Dear colleague,

The second moments of a Gaussian state of fermions fix its spectrum, its entropy and the entanglement Hamiltonian of any subset of its modes. I derive this for you twice: first by building the density operator from its moments, then from the imaginary-time motion of the field operators. After stating what each route assumes, I apply the result to a BCS pair in a model of aluminium.

\section*{Conventions and statement}

Take a finite number $n$ of modes with $\{c_i,c_j^\dagger\}=\delta_{ij}$ and $\{c_i,c_j\}=0$, acting on a Fock space of dimension $2^n$. I write $\mathrm{Tr}$ for the trace over this space, $\mathrm{tr}$ for the trace over matrix indices, and $\langle X\rangle=\mathrm{Tr}(\rho X)$. The entropy $S=-\mathrm{Tr}\,\rho\ln\rho$ is in units of $k_B$. The Majorana operators
\begin{equation}
\gamma_{2j-1}=c_j+c_j^\dagger,\qquad \gamma_{2j}=i(c_j^\dagger-c_j)
\end{equation}
are Hermitian and obey $\{\gamma_k,\gamma_l\}=2\delta_{kl}$ and $i\gamma_{2j-1}\gamma_{2j}=2c_j^\dagger c_j-1$. Define
\begin{equation}
\Gamma_{kl}=\frac{i}{2}\langle[\gamma_k,\gamma_l]\rangle,\qquad
G_{kl}=\langle\gamma_k\gamma_l\rangle=\delta_{kl}-i\Gamma_{kl}.
\label{eq:def}
\end{equation}
The covariance matrix $\Gamma$ is antisymmetric, and it is real because $i$ times the commutator of two Hermitian operators is Hermitian.

I call a state Gaussian if all products of an odd number of Majorana operators have zero mean and the even products obey Wick's rule,
\begin{equation}
\langle\gamma_kX\rangle=\sum_{q=1}^{r}(-1)^{q-1}G_{km_q}\langle X_q\rangle,
\qquad X=\gamma_{m_1}\cdots\gamma_{m_r}.
\label{eq:wick}
\end{equation}
Here $r$ is odd, and $X_q$ is $X$ without its $q$th factor. The result has four parts.

(i) For any state there is a real orthogonal matrix $O$ such that
\begin{equation}
O\Gamma O^T=\bigoplus_{j=1}^n\lambda_jJ,\qquad
J=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad |\lambda_j|\le1.
\label{eq:normal}
\end{equation}
Exchanging the two rows of $O$ that belong to a block reverses the sign of its $\lambda_j$, so these signs are a matter of choice.

(ii) A Gaussian state is pure if and only if $\Gamma^2=-1$, and its entropy is
\begin{equation}
S=\sum_{j=1}^n s\!\left(\frac{1+\lambda_j}{2}\right),\qquad
s(p)=-p\ln p-(1-p)\ln(1-p),
\label{eq:entropy}
\end{equation}
with $s(0)=s(1)=0$.

(iii) If all $|\lambda_j|<1$, a Gaussian state is $\rho=e^{-\mathcal H}/Z$ with $Z=\mathrm{Tr}\,e^{-\mathcal H}$ and
\begin{equation}
\mathcal H=\frac{i}{4}\sum_{kl}K_{kl}\gamma_k\gamma_l,\qquad
iK=\ln\frac{1-i\Gamma}{1+i\Gamma}.
\label{eq:K}
\end{equation}
Functions of a Hermitian matrix, such as $i\Gamma$, are defined through its eigenvalues.

(iv) Let $A$ be a subset of the modes of a Gaussian state, and let $C_A$ be the restriction to $A$ of $C_{ij}=\langle c_j^\dagger c_i\rangle$. Suppose that $\langle c_ic_j\rangle=0$ within $A$, as follows when $\rho$ commutes with the particle number, and that the eigenvalues of $C_A$ lie strictly between 0 and 1. Then the reduced state is
\begin{equation}
\rho_A\propto\exp\Big(-\sum_{i,j\in A}h_{ij}c_i^\dagger c_j\Big),\qquad
h=\ln\frac{1-C_A}{C_A}.
\label{eq:h}
\end{equation}
The quadratic form in the exponent is the entanglement Hamiltonian. If you tabulate $\langle c_i^\dagger c_j\rangle$ instead, your matrix is $C_A^T$ and the same logarithm gives $h^T$.

The reduced state $\rho_A$ is the density operator on the Fock space of $A$ that reproduces the means of all products of operators of $A$. Equation~\eqref{eq:wick} with all indices in $A$ involves no other mode. Hence $\rho_A$ is Gaussian, and its covariance matrix is the submatrix $\Gamma_A$. It therefore suffices to prove each part for a whole system, and I drop the label $A$ in both derivations.

\section*{First route: building the state from its moments}

\paragraph{Normal form.}
The matrix $i\Gamma$ is Hermitian and purely imaginary. If $i\Gamma w=\lambda w$ with $\lambda>0$, complex conjugation gives $i\Gamma w^*=-\lambda w^*$, so $w^*$ is orthogonal to $w$. Write the normalised eigenvector as $w=(a-ib)/\sqrt2$ with real $a$ and $b$. The conditions $w^\dagger w=1$ and $w^Tw=0$ make $a$ and $b$ orthonormal, and the eigenvalue equation splits into
\begin{equation}
\Gamma b=\lambda a,\qquad \Gamma a=-\lambda b.
\end{equation}
Choose orthonormal eigenvectors for all positive eigenvalues. Together with their conjugates they form an orthonormal set, so the real pairs $(a,b)$ are mutually orthogonal. The remaining space is the kernel of $\Gamma$, which has even dimension and a real orthonormal basis; group that basis into pairs with $\lambda=0$. Taking all the pairs as successive rows of $O$ gives the blocks in \eqref{eq:normal}.

The operators $\eta_k=\sum_lO_{kl}\gamma_l$ are Hermitian and obey $\{\eta_k,\eta_l\}=2\delta_{kl}$, because $O$ is orthogonal. They define new fermionic modes $d_j$ and operators $P_j$:
\begin{equation}
d_j=\frac{\eta_{2j-1}+i\eta_{2j}}{2},\qquad
P_j=i\eta_{2j-1}\eta_{2j}=2d_j^\dagger d_j-1.
\end{equation}
The $P_j$ commute and have eigenvalues $\pm1$. Each of the $2^n$ patterns of signs belongs to one occupation state of the new modes. Since $\lambda_j=\langle P_j\rangle$, we have $|\lambda_j|\le1$, which completes (i).

\paragraph{The density operator.}
For a set $Q$ of indices let $\eta_Q$ be the product of the corresponding $\eta_k$ in increasing order, with the identity for the empty set. Every other such product is traceless. For even length, moving the first factor to the end reverses the sign of the product but preserves its trace. For odd length, conjugation by an $\eta_k$ absent from the product does the same. It follows that $\mathrm{Tr}(\eta_Q^\dagger\eta_{Q'})=2^n\delta_{QQ'}$. The $4^n$ products are thus an orthogonal basis of the operators, and
\begin{equation}
\rho=2^{-n}\sum_Q\langle\eta_Q^\dagger\rangle\,\eta_Q.
\end{equation}
Wick's rule is linear in each factor, so it holds for the $\eta_k$ too. By \eqref{eq:normal}, the contraction of two operators from different blocks vanishes. A product that contains one member of a block without its partner therefore has zero mean. The remaining products are, up to a phase, products of distinct $P_j$, and Wick's rule gives their means as the products of the corresponding $\lambda_j$. The sum then factorises:
\begin{equation}
\rho=\prod_{j=1}^n\frac{1+\lambda_jP_j}{2}.
\label{eq:product}
\end{equation}

\paragraph{Entropy and purity.}
Equation~\eqref{eq:product} describes independent modes, with $d_j$ occupied with probability $(1+\lambda_j)/2$. The eigenvalues of $\rho$ are the $2^n$ products $\prod_j(1\pm\lambda_j)/2$. Entropies of independent distributions add, which gives \eqref{eq:entropy}. Moreover,
\begin{equation}
\mathrm{Tr}\,\rho^2=\prod_j\frac{1+\lambda_j^2}{2},\qquad
O\Gamma^2O^T=-\bigoplus_j\lambda_j^2\,1_2,
\end{equation}
where $1_2$ is the unit matrix of a block. Both $\mathrm{Tr}\,\rho^2=1$ and $\Gamma^2=-1$ are equivalent to $\lambda_j^2=1$ for all $j$. This proves (ii).

\paragraph{Entanglement Hamiltonian.}
For $|\lambda_j|<1$, the identity $P_j^2=1$ lets us write each factor as
\begin{equation}
\frac{1+\lambda_jP_j}{2}=\frac{e^{-\epsilon_jP_j/2}}{2\cosh(\epsilon_j/2)},\qquad
\epsilon_j=\ln\frac{1-\lambda_j}{1+\lambda_j}.
\label{eq:eps}
\end{equation}
Thus $\mathcal H=\frac12\sum_j\epsilon_jP_j$, which is the quadratic form in \eqref{eq:K} with $OKO^T=\bigoplus_j\epsilon_jJ$. Since $(iJ)^2=1$, any odd function $\phi$ obeys $\phi(\lambda\,iJ)=\phi(\lambda)\,iJ$. Applied to the logarithm in \eqref{eq:eps}, this gives the matrix formula in (iii).

For (iv), diagonalise $C=U\,\mathrm{diag}(f_j)\,U^\dagger$ with unitary $U$, and set $d_j=\sum_iU_{ij}^*c_i$. Then $\langle d_l^\dagger d_j\rangle=f_j\delta_{jl}$ and $\langle d_jd_l\rangle=0$. The Majorana operators of these modes already bring $\Gamma$ to normal form, with $\lambda_j=2f_j-1$, so $\epsilon_j=\ln[(1-f_j)/f_j]$. Up to a constant, $\mathcal H=\sum_j\epsilon_jd_j^\dagger d_j$. Returning to the $c_i$ gives $h=U\,\mathrm{diag}(\epsilon_j)\,U^\dagger$, which is \eqref{eq:h}.

\section*{Second route: motion in imaginary time}

\paragraph{Normal form from a maximum.}
Maximise $a^T\Gamma b$ over real unit vectors $a$ and $b$. The domain is compact, so a maximum $\lambda_1\ge0$ exists. If it is zero, then $\Gamma=0$ and any $O$ will do. Otherwise the Lagrange conditions are $\Gamma b=\lambda_1a$ and $\Gamma^Ta=\lambda_1b$; scalar multiplication by $a$ and $b$ identifies both multipliers with the maximum. Antisymmetry gives $\Gamma a=-\lambda_1b$ and $\lambda_1b^Ta=b^T\Gamma b=0$.

The plane of $a$ and $b$ is therefore invariant and carries the block $\lambda_1J$. Its orthogonal complement is invariant too: if $z$ is orthogonal to the plane, then $a^T\Gamma z=-(\Gamma a)^Tz=0$, and likewise for $b$. Repeating the maximisation in the complement produces all the blocks. For the pair $(a,b)$ of block $j$, put $Y_\pm=\sum_k(a_k\pm ib_k)\gamma_k$. Positivity of $\rho$ requires
\begin{equation}
0\le\langle Y_\pm^\dagger Y_\pm\rangle=2(1\pm\lambda_j),
\end{equation}
which completes (i).

\paragraph{Moments of an exponential state.}
Take any real antisymmetric $K$, form the Hermitian operator $\mathcal H=\frac i4\sum_{kl}K_{kl}\gamma_k\gamma_l$, and consider the trial state $\sigma=e^{-\mathcal H}/Z$. From $[\gamma_k\gamma_l,\gamma_m]=2\delta_{lm}\gamma_k-2\delta_{km}\gamma_l$ we find $[\mathcal H,\gamma_m]=-i\sum_lK_{ml}\gamma_l$. This linear equation of motion integrates to
\begin{equation}
e^{\mathcal H}\gamma_ke^{-\mathcal H}=\sum_l(e^{-iK})_{kl}\gamma_l.
\end{equation}
For any operator $X$, cyclicity of the trace now gives
\begin{equation}
\langle X\gamma_k\rangle_\sigma=\mathrm{Tr}(\gamma_k\sigma X)
=\sum_l(e^{-iK})_{kl}\langle\gamma_lX\rangle_\sigma.
\end{equation}
Add $\langle\gamma_kX\rangle_\sigma$ to both sides. The matrix $1+e^{-iK}$ is positive definite, so we can invert it:
\begin{equation}
\langle\gamma_kX\rangle_\sigma=\sum_l\big[(1+e^{-iK})^{-1}\big]_{kl}\langle\{\gamma_l,X\}\rangle_\sigma.
\label{eq:recursion}
\end{equation}
With $X=\gamma_m$ this yields $G=2(1+e^{-iK})^{-1}$. By \eqref{eq:def}, the covariance matrix of $\sigma$ is then given by
\begin{equation}
i\Gamma=-\tanh\frac{iK}{2}.
\label{eq:tanh}
\end{equation}
For a product $X$ of odd length, $\{\gamma_l,X\}=2\sum_q(-1)^{q-1}\delta_{lm_q}X_q$, and \eqref{eq:recursion} becomes Wick's rule \eqref{eq:wick}. Odd products have zero mean, since they anticommute with the parity of the particle number, while $\sigma$ commutes with it. Every such $\sigma$ is therefore Gaussian.

\paragraph{Identification with the given state.}
Let $\rho$ be Gaussian with all $|\lambda_j|<1$, and choose $iK=-2\,\mathrm{artanh}(i\Gamma)$, which is the logarithm in \eqref{eq:K}. Its power series converges and consists of odd powers, so $K$ is real and antisymmetric. By \eqref{eq:tanh}, $\sigma$ and $\rho$ have the same second moments, and by Wick's rule they agree on all products of Majorana operators.

These products span all operators. Indeed, any transition operator between two occupation states is a product of creation operators, the vacuum projector $\prod_jc_jc_j^\dagger$ and annihilation operators. All matrix elements of $\sigma$ and $\rho$ thus coincide, which proves (iii).

\paragraph{Entropy by integration.}
Introduce $Z(\beta)=\mathrm{Tr}\,e^{-\beta\mathcal H}$ with a dimensionless parameter $\beta$. In any state $\langle\mathcal H\rangle=-\frac14\mathrm{tr}(K\Gamma)$. Using \eqref{eq:tanh} with $\beta K$ in place of $K$, we obtain
\begin{equation}
\frac{d\ln Z}{d\beta}=-\langle\mathcal H\rangle_\beta
=\frac14\,\mathrm{tr}\Big[iK\tanh\frac{i\beta K}{2}\Big].
\end{equation}
The eigenvalues of $iK$ are $\pm\epsilon_j$, where $\epsilon_j=-2\,\mathrm{artanh}\,\lambda_j$. Integration from $Z(0)=2^n$ to $\beta=1$ gives $\ln Z=\sum_j\ln[2\cosh(\epsilon_j/2)]$, and hence
\begin{equation}
S=\ln Z+\langle\mathcal H\rangle
=\sum_j\Big[\ln\Big(2\cosh\frac{\epsilon_j}{2}\Big)-\frac{\epsilon_j}{2}\tanh\frac{\epsilon_j}{2}\Big].
\end{equation}
Substituting $(1\pm\lambda_j)/2=e^{\mp\epsilon_j/2}/[2\cosh(\epsilon_j/2)]$ into \eqref{eq:entropy} gives this same sum, term by term.

If some $|\lambda_j|=1$, construct the trial state $\sigma_t$ for the matrix $t\Gamma$ with $0<t<1$. Its moments are polynomials in $t$ and tend to those of $\rho$ as $t\to1$, so $\sigma_t\to\rho$. The entropy is continuous in finite dimension, so \eqref{eq:entropy} holds in the limit. A state is pure if and only if $S=0$. This requires every term of the sum to vanish, that is, $\lambda_j^2=1$ for all $j$, or $\Gamma^2=-1$. This proves (ii).

\paragraph{Number-conserving states.}
Take the trial operator $\mathcal H=\sum_{ij}h_{ij}c_i^\dagger c_j$ with Hermitian $h$. It differs from a quadratic Majorana form by a constant, so its state is Gaussian. It conserves the particle number, so $\langle c_ic_j\rangle_\sigma=0$. The commutator $[\mathcal H,c_i]=-\sum_lh_{il}c_l$ and cyclicity give
\begin{equation}
C_{ij}=\mathrm{Tr}(c_i\sigma c_j^\dagger)
=\sum_l(e^{-h})_{il}\langle c_lc_j^\dagger\rangle_\sigma
=\big[e^{-h}(1-C)\big]_{ij}.
\end{equation}
Thus $C=(e^h+1)^{-1}$. The choice \eqref{eq:h} reproduces all second moments of the given Gaussian state and therefore the state itself, which proves (iv).

\section*{What each route assumes}

Both routes assume finitely many modes, the canonical anticommutation relations and a positive density operator of unit trace. Part (i) needs no further property of the state, so it holds for the covariance matrix of any state, Gaussian or not.

The first route uses the spectral theorem and the orthogonality of the Majorana products. It takes Wick's rule as an input at one step, the factorisation \eqref{eq:product}. That formula contains no logarithm and covers $|\lambda_j|=1$ directly: the corresponding factor is a projector on an empty or a filled mode.

This route also shows that one direction of the purity criterion holds without Wick's rule. If $\Gamma^2=-1$, each $P_j$ has a definite value, so $\rho$ is the projector on one occupation state of the $d_j$. The converse needs the Gaussian premise, as the four-mode state $(1+c_1^\dagger c_2^\dagger c_3^\dagger c_4^\dagger)|\mathrm{vac}\rangle/\sqrt2$ shows, where $|\mathrm{vac}\rangle$ is the vacuum. A product of Majorana operators from two different modes changes two occupations and has zero mean in it. Each mode is half filled, so the remaining entries of $\Gamma$ vanish too. This pure state has $\Gamma=0$, for which \eqref{eq:entropy} would give $4\ln2$.

The second route uses the existence of a maximum on a compact set, the linear equation of motion and cyclicity of the trace. It needs a finite $K$ and reaches $|\lambda_j|=1$ by continuity. It derives Wick's rule for the trial state and assumes it for $\rho$ at the identification step. If your state is the Gibbs state of a quadratic Hamiltonian, that assumption is thereby proved.

Without the Gaussian premise, the second route still gives a bound. Let $\rho$ be any state with all $|\lambda_j|<1$, and let $\sigma$ be the trial state with the same $\Gamma$. The two states have the same mean of $\mathcal H$, so Klein's inequality, the non-negativity of relative entropy, gives
\begin{equation}
S(\rho)\le-\mathrm{Tr}\,\rho\ln\sigma=\ln Z+\langle\mathcal H\rangle=S(\sigma).
\end{equation}
Applying this to $t\rho+(1-t)2^{-n}$, whose covariance matrix is $t\Gamma$, and letting $t\to1$ extends it to $|\lambda_j|=1$. If you know the second moments and nothing else, \eqref{eq:entropy} is an upper bound on the entropy.

\section*{A BCS pair in a model of aluminium}

Let $c_1=c_{\mathbf k\uparrow}$ and $c_2=c_{-\mathbf k\downarrow}$. I assume the mean-field BCS Hamiltonian, a sum of independent terms for such pairs, with a real gap $\Delta>0$ and a band energy $\xi$ measured from the chemical potential. One term is
\begin{equation}
H_{\rm p}=\xi(c_1^\dagger c_1+c_2^\dagger c_2)-\Delta(c_1^\dagger c_2^\dagger+c_2c_1)
=\xi+\frac i4\sum_{kl}M_{kl}\gamma_k\gamma_l,
\end{equation}
where
\begin{equation}
M=\begin{pmatrix}0&\xi&0&\Delta\\-\xi&0&\Delta&0\\0&-\Delta&0&\xi\\-\Delta&0&-\xi&0\end{pmatrix},
\qquad M^2=-E^2,\qquad E=\sqrt{\xi^2+\Delta^2}.
\end{equation}
The Gibbs state at temperature $T$ has $K=M/k_BT$, so \eqref{eq:tanh} gives
\begin{equation}
\Gamma=-\frac{\tau}{E}M,\qquad \tau=\tanh\frac{E}{2k_BT}.
\end{equation}
The rotation $\eta_1=\gamma_1$, $\eta_2=(\xi\gamma_2+\Delta\gamma_4)/E$, $\eta_3=\gamma_3$, $\eta_4=(\xi\gamma_4-\Delta\gamma_2)/E$ brings this to normal form with $\lambda_1=\lambda_2=-\tau$. The pair has entropy $S_{\rm p}=2s((1+\tau)/2)$. Since $\Gamma^2=-\tau^2$, it becomes pure as $T\to0$.

Now let $A$ be the mode $\mathbf k\uparrow$, for which $\Gamma_A=-(\tau\xi/E)J$. Because $c_1^2=0$, part (iv) applies to $A$ even though $H_{\rm p}$ does not conserve the particle number:
\begin{equation}
C_A=\frac12\Big(1-\frac{\tau\xi}{E}\Big),\qquad
h=\ln\frac{E+\tau\xi}{E-\tau\xi},\qquad S_A=s(C_A).
\end{equation}
At $T=0$, the identity $(E+\xi)(E-\xi)=\Delta^2$ reduces the entanglement energy to
\begin{equation}
h=2\,\mathrm{arsinh}\frac{\xi}{\Delta}.
\end{equation}
The pair is then pure, so $S_A$ is its entanglement entropy, with the maximum $\ln2$ at $\xi=0$. At that point the slope of $h$ equals that of an unpaired thermal mode, $h=\xi/k_BT_*$, with $T_*=\Delta/2k_B$.

To set the scale, assume a constant density of states and a constant attraction for $|\xi|<k_B\Theta_D$. With dimensionless coupling $g$, the zero-temperature BCS gap equation is
\begin{equation}
1=g\int_0^{k_B\Theta_D}\frac{d\xi}{\sqrt{\xi^2+\Delta^2}},\qquad\text{so}\qquad
\Delta=\frac{k_B\Theta_D}{\sinh(1/g)}.
\end{equation}
I take the Debye temperature of aluminium, $\Theta_D=428$~K (compiled value, listed by Wikipedia), and an assumed coupling $g=0.17$. These give $\Delta=0.206$~meV and $T_*=1.19$~K. As a further premise, I hold $\Delta$ at this value at the temperature $T_1=0.5$~K. The gap, $T_*$ and the entries below are results of this model.

\begin{center}
\begin{tabular}{cccccc}
$\xi/\Delta$ & $C_A(0)$ & $h(0)$ & $S_A(0)$ & $S_A(T_1)$ & $S_{\rm p}(T_1)$\\
\hline
0 & 0.500 & 0 & 0.6931 & 0.6931 & 0.0968\\
1/2 & 0.276 & 0.962 & 0.5895 & 0.5916 & 0.0607\\
1 & 0.146 & 1.763 & 0.4165 & 0.4179 & 0.0181\\
3/2 & 0.084 & 2.390 & 0.2884 & 0.2887 & 0.0035\\
2 & 0.053 & 2.887 & 0.2066 & 0.2067 & 0.0005
\end{tabular}
\end{center}

The arguments in the column headings are temperatures. By the entropic criterion for separability, a mixture of product states has an entropy at least as large as that of either part. In every row you find $S_{\rm p}(T_1)<S_A(T_1)$, so at these band energies the modes $\mathbf k\uparrow$ and $-\mathbf k\downarrow$ of the model remain entangled at $T_1$.

The entropy $S_A$ of one mode is compared in the figure with the entropy $S_{\rm p}$ of the whole pair, as functions of $\xi/\Delta$ at $T_1=0.5$~K and $\Delta=0.206$~meV. Both peak at the chemical potential, where $S_A=\ln2$ but $S_{\rm p}$ is only 0.0968. The pair entropy falls off faster on either side and stays below $S_A$, so the two modes are entangled throughout the range shown.

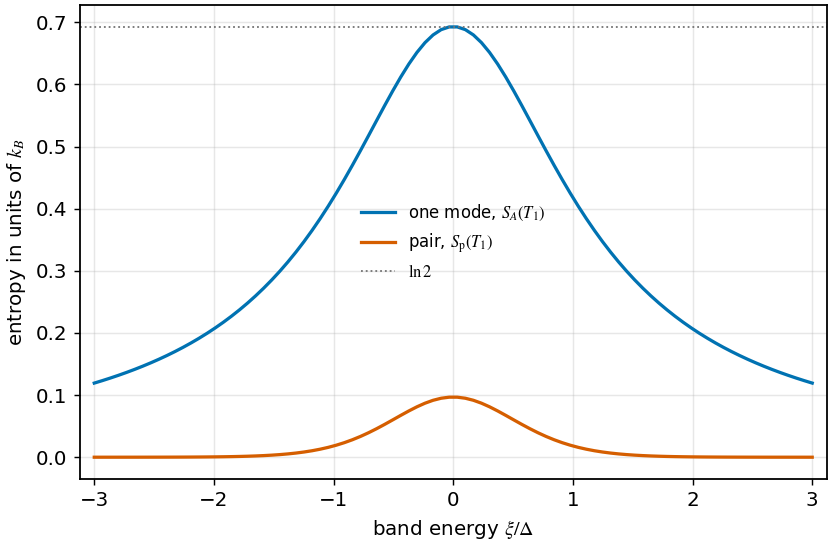

